# Thermal creep and mechanocaloric flow: one coefficient, two routes

## The claim and its conventions

Gas fills a long tube along $z$. Its wall has the local temperature $T(z)$. Write

$$X_P=\frac{d\ln p}{dz},\qquad X_T=\frac{d\ln T}{dz}.$$

$J_N$ is the molecular flow through a cross-section, positive along $+z$. The heat flow is $J_Q=J_E-wJ_N$, where $J_E$ is the energy flow and $w$ the equilibrium enthalpy per molecule. A molecule's energy $E$ includes its rotation and vibration, so oxygen is covered. To first order,

$$J_N=-\Lambda_{PP}X_P-\Lambda_{PT}X_T,\qquad \frac{J_Q}{kT}=-\Lambda_{TP}X_P-\Lambda_{TT}X_T .$$

The claim is $\Lambda_{PT}=\Lambda_{TP}$ at every Knudsen number for which these coefficients exist. In words: the molecular flow per unit $+\nabla\ln T$ equals the flow of $J_Q/kT$ per unit $+\nabla\ln p$. Mass flow follows on multiplying $J_N$ by the molecular mass.

Both routes need the drive. Local equilibrium has $f_0\propto e^{s}$ with $s=(\mu-E)/kT$. For an ideal gas $d(\mu/kT)=d\ln p-(w/kT)\,d\ln T$, hence

$$\frac{\partial s}{\partial z}=X_P+\frac{E-w}{kT}X_T .$$

Define $g_P=v_z$ and $g_T=v_z(E-w)/kT$. Averaged over the gas and integrated over the cross-section, these are the two fluxes $J_N$ and $J_Q/kT$.

**Predict.** The functions that drive the gas are also the functions that measure its fluxes. Which further symmetry could make the cross coefficients equal?

*Answer:* reversal of the motion. Each route uses it differently.

## Route 1: a bilinear identity for the Boltzmann equation

Let $c$ denote velocity and internal state, and $\bar c$ the same state with all motion reversed. Put $f=f_0(1+X_Ph_P+X_Th_T)$. To first order $h_j$ does not depend on $z$, and

$$\mathbf v_\perp\!\cdot\nabla h_j-Lh_j=-g_j .\tag{1}$$

With $\langle\phi,\psi\rangle=\int dA\int dc\,f_0\phi\psi$, the coefficients are $\Lambda_{ij}=-\langle g_i,h_j\rangle$. Let $(\theta\phi)(c)=\phi(\bar c)$. Then $\theta g_j=-g_j$.

**Predict.** Multiply (1) by $\theta h_i$ and integrate. What stands on the right?

*Answer:* $-\langle\theta h_i,g_j\rangle=\langle h_i,g_j\rangle=-\Lambda_{ji}$. Subtract the same equation with $i$ and $j$ exchanged:

$$\Lambda_{ij}-\Lambda_{ji}=\big[\langle\theta h_i,\mathbf v_\perp\!\cdot\nabla h_j\rangle-\langle\theta h_j,\mathbf v_\perp\!\cdot\nabla h_i\rangle\big]-\big[\langle\theta h_i,Lh_j\rangle-\langle\theta h_j,Lh_i\rangle\big].\tag{2}$$

**Collisions.** Let $x$ and $y$ be states of a pair, with collision rate $W(x\to y)=W(\bar y\to\bar x)$. Equilibrium requires $\int W(y\to x)dy=\int W(x\to y)dy=\nu(x)$. Reversal then gives $\nu(\bar x)=\nu(x)$. Write $H_i(x)$ for the sum of $h_i$ over the pair, and $\rho(x)$ for the product of its two $f_0$. At each point of the cross-section,

$$\int dc\,f_0\,(\theta h_i)\,Lh_j=\tfrac12\!\int\! dx\,dy\,\rho(x)W(y\to x)H_i(\bar x)H_j(y)-\tfrac12\!\int\! dx\,\rho(x)\nu(x)H_i(\bar x)H_j(x).$$

In the first integral rename $x\to\bar y$, $y\to\bar x$; in the second, $x\to\bar x$. Energy conservation gives $\rho(x)=\rho(y)$. Both integrals return with $i$ and $j$ exchanged, so the second bracket in (2) vanishes.

**Streaming.** Reversing the integration variable changes the sign of $\mathbf v_\perp$. The first bracket becomes the integral of a divergence:

$$\int dA\int dc\,f_0\,\mathbf v_\perp\!\cdot\nabla\big[h_j(c)h_i(\bar c)\big]=-\oint d\ell\int dc\,f_0v_n\,h_j(c)h_i(\bar c),$$

where $v_n$ is the velocity component along the normal pointing into the gas.

**Predict.** What must the wall do for this to vanish?

*Answer:* it must scatter reciprocally. The kernel $R(c\to c')$ obeys

$$|v_n|f_0(c)R(c\to c')=|v'_n|f_0(c')R(\bar c'\to\bar c).\tag{3}$$

Molecules leaving the wall satisfy

$$v_nf_0(c)h_j(c)=\int_{v'_n<0}dc'\,|v'_n|f_0(c')R(c'\to c)h_j(c').$$

Split the wall integral by the sign of $v_n$ and insert this relation. With $a,b$ running over states that approach the wall, the integral is

$$\int da\,db\,K(a,b)\big[h_j(a)h_i(b)-h_i(a)h_j(b)\big],\qquad K(a,b)=|a_n|f_0(a)R(a\to\bar b).$$

By (3), $K(a,b)=K(b,a)$. The bracket is antisymmetric, so the integral is zero and $\Lambda_{ij}=\Lambda_{ji}$. The collision rate was never specified, so the Knudsen number did not enter.

## Route 2: compare each history with its reverse

Now follow all molecules in a tube of length $\ell$ for a time $t$. Each end joins a reservoir with the local $p$ and $T$. Start from local equilibrium, with weight $\prod_a e^{s_a}$ over the molecules $a$. Take $\mu/kT$ and $1/kT$ linear in $z$.

Let $\omega$ be a history and $\bar\omega$ the same history run backwards.

**Predict.** Which events make their probabilities differ?

*Answer:*

- Motion and collisions between molecules are reversible and preserve phase volume. They contribute the factor 1.
- A wall hit at $z$ changes $E$ by $\Delta E$. By (3), taken at the local wall temperature, it contributes $e^{-\Delta E/kT}=e^{\Delta s}$.
- A molecule entering from a reservoir contributes $e^{s}$, and one leaving contributes $e^{-s}$.

The two starting weights contribute $\exp(\sum s_{\rm start}-\sum s_{\rm end})$. The changes of $s$ at walls and ends cancel against the factors listed. A collision leaves the sum of $s$ unchanged, because it conserves energy at one place. What survives is the change of $s$ during free flight:

$$\ln\frac{P(\omega)}{P(\bar\omega)}=-\int_0^t\!dt'\sum_a v_{z,a}\frac{\partial s_a}{\partial z}=-X_P\Phi_P-X_T\Phi_T,\qquad \Phi_i=\int_0^t\!dt'\sum_a g_i(a).\tag{4}$$

Here $w$, $kT$, $X_P$ and $X_T$ are taken at a reference point in the tube.

**Predict.** $\Phi_i$ changes sign under reversal. What does (4) say about its mean?

*Answer:* summing over reversed histories gives

$$\langle\Phi_i\rangle=-\big\langle\Phi_i\,e^{X_P\Phi_P+X_T\Phi_T}\big\rangle .$$

At equilibrium the mean vanishes. Expanding to first order,

$$2\langle\Phi_i\rangle=-\sum_jX_j\langle\Phi_i\Phi_j\rangle_0 .$$

The mean flux along the tube is $\langle\Phi_i\rangle/(\ell t)$, so for long times and then a long tube

$$\Lambda_{ij}=\lim\frac{\langle\Phi_i\Phi_j\rangle_0}{2\ell t}.\tag{5}$$

A product does not depend on the order of its factors. Hence $\Lambda_{PT}=\Lambda_{TP}$.

## Do the routes agree on a value?

Take a circular tube of radius $a$, a diffuse wall and no collisions between molecules. Let $n$ be the number density and $v_0=\sqrt{2kT/m}$, with $m$ the molecular mass.

**From Route 1.** Equation (1) gives $h_j=-g_j\tau$, where $\tau$ is the time since the last wall hit. Integrating the distance from the wall over positions and directions in the cross-section gives $16\pi a^3/3$. The internal energy averages to its mean and drops out. With $u$ and $q$ for the transverse and axial speeds in units of $v_0$,

$$\Lambda_{PT}=\frac{16\pi a^3}{3}\frac{nv_0}{\pi^{3/2}}\int_0^\infty\!du\int_{-\infty}^{\infty}\!dq\;q^2\Big(u^2+q^2-\tfrac52\Big)e^{-u^2-q^2}=-\frac{2\sqrt\pi}{3}\,nv_0a^3 .$$

**From Route 2.** Successive flights are independent and symmetric in $\pm z$, so (5) needs the mean square of a single flight. Cosine emission gives a mean square axial step of $8a^2/3$. The mean translational energy of emitted molecules is $2kT$, against $5kT/2$ in $w$, which leaves the factor $-\tfrac12$. Wall hits per length and time number $2\pi a\,n\bar v/4$, with $\bar v=2v_0/\sqrt\pi$:

$$\Lambda_{PT}=\tfrac12\cdot\frac{2\pi a\,n\bar v}{4}\cdot\frac{8a^2}{3}\cdot\Big(-\tfrac12\Big)=-\frac{2\sqrt\pi}{3}\,nv_0a^3 .$$

The negative sign means that creep runs toward the hot end.

## Test it with collisions

Here is a dimensionless model slit. It has three cells of unit width between two walls, and two molecular speeds 1 and 2, each the size of both the transverse and the axial velocity. The assumed equilibrium weights are 0.7 and 0.300. The walls reflect an assumed fraction 0.2 specularly and the rest diffusely. Collisions relax $h$ at an assumed rate $\nu$ toward the part proportional to $v_z$, which conserves axial momentum. The energy in units of $kT$ is the speed squared, and $w$ is set so that $\langle v_zg_T\rangle=0$. Streaming uses the difference from the upstream cell. Both drives are odd in $v_z$, so the half with $v_z>0$ suffices.

**Predict.** One column solves (1) with the temperature drive and the other with the pressure drive. How will they compare as $\nu$ changes?

| $\nu$ | $\Lambda_{PT}$ | $\Lambda_{TP}$ |
|---|---|---|
| 0.1 | −9.21 | −9.21 |
| 1 | −3.75 | −3.75 |
| 5 | −0.970 | −0.970 |

The coefficient varies with $\nu$; the equality stays.

Does the coefficient from the pressure drive follow the one from the temperature drive as collisions become more frequent? The curve shows $\Lambda_{PT}$ of the model slit against $\nu$, and the points show the three tabulated values of $\Lambda_{TP}$, all with equilibrium weights 0.7 and 0.300 and a specular fraction of 0.2. The points lie on the curve, while the coefficient itself moves toward zero as $\nu$ grows.

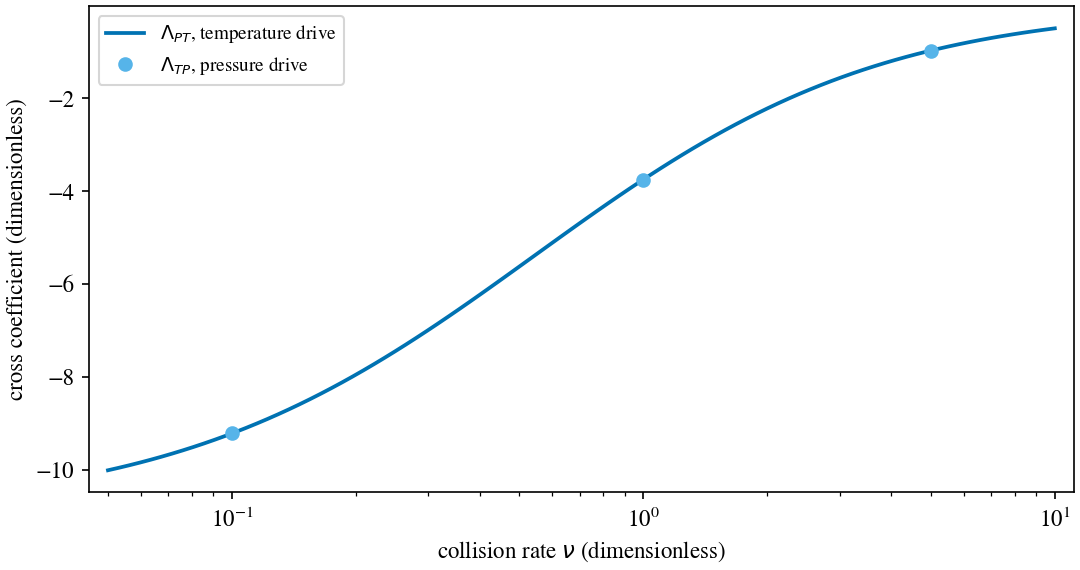

## Use it: oxygen in a furnace sampling tube

Oxygen at 5 Pa and 1000 K fills a tube of 2 mm diameter and 0.5 m length. For hard spheres of assumed diameter 0.36 nm, the mean free path $kT/(\sqrt2\,\pi d^2p)$ is 4.80 mm. The Knudsen number, mean free path over tube diameter, is 2.40.

Suppose that a temperature difference of 50 K at equal end pressures drives an assumed creep flow of 2 × 10¹³ molecules per second toward the hot end. Then

$$-\Lambda_{PT}=\frac{J_N}{X_T},\qquad X_T=\frac{\Delta T}{T\ell},$$

which gives 2.00 × 10¹⁴ m/s.

**Predict.** Now hold the temperature uniform and apply a pressure difference of 0.5 Pa. Which way does $J_Q$ go, and how large is it?

*Answer:* toward the high-pressure end, with

$$J_Q=-kT\,\Lambda_{PT}\frac{\Delta p}{p\,\ell},$$

which is 5.52 × 10⁻⁷ W. The creep reading fixes this heat flow without a solution of the Boltzmann equation at this Knudsen number.

## What each route assumes

**Both routes** assume a dilute ideal gas, small gradients, no magnetic field or rotation of the apparatus, reversible molecular collisions, and a wall that obeys (3) at its local temperature.

**Route 1** also assumes that the linearised Boltzmann equation holds, that (1) has solutions independent of $z$, and that the integrals in (2) converge.

**Route 2** does not use the Boltzmann equation. It assumes reservoirs that inject equilibrium molecules, collisions that occur at one place, and limits in (5) that exist when the gradients go to zero first. To identify its coefficients with those of Route 1, it further assumes that the mean fluxes of the many-molecule gas are those of the Boltzmann equation.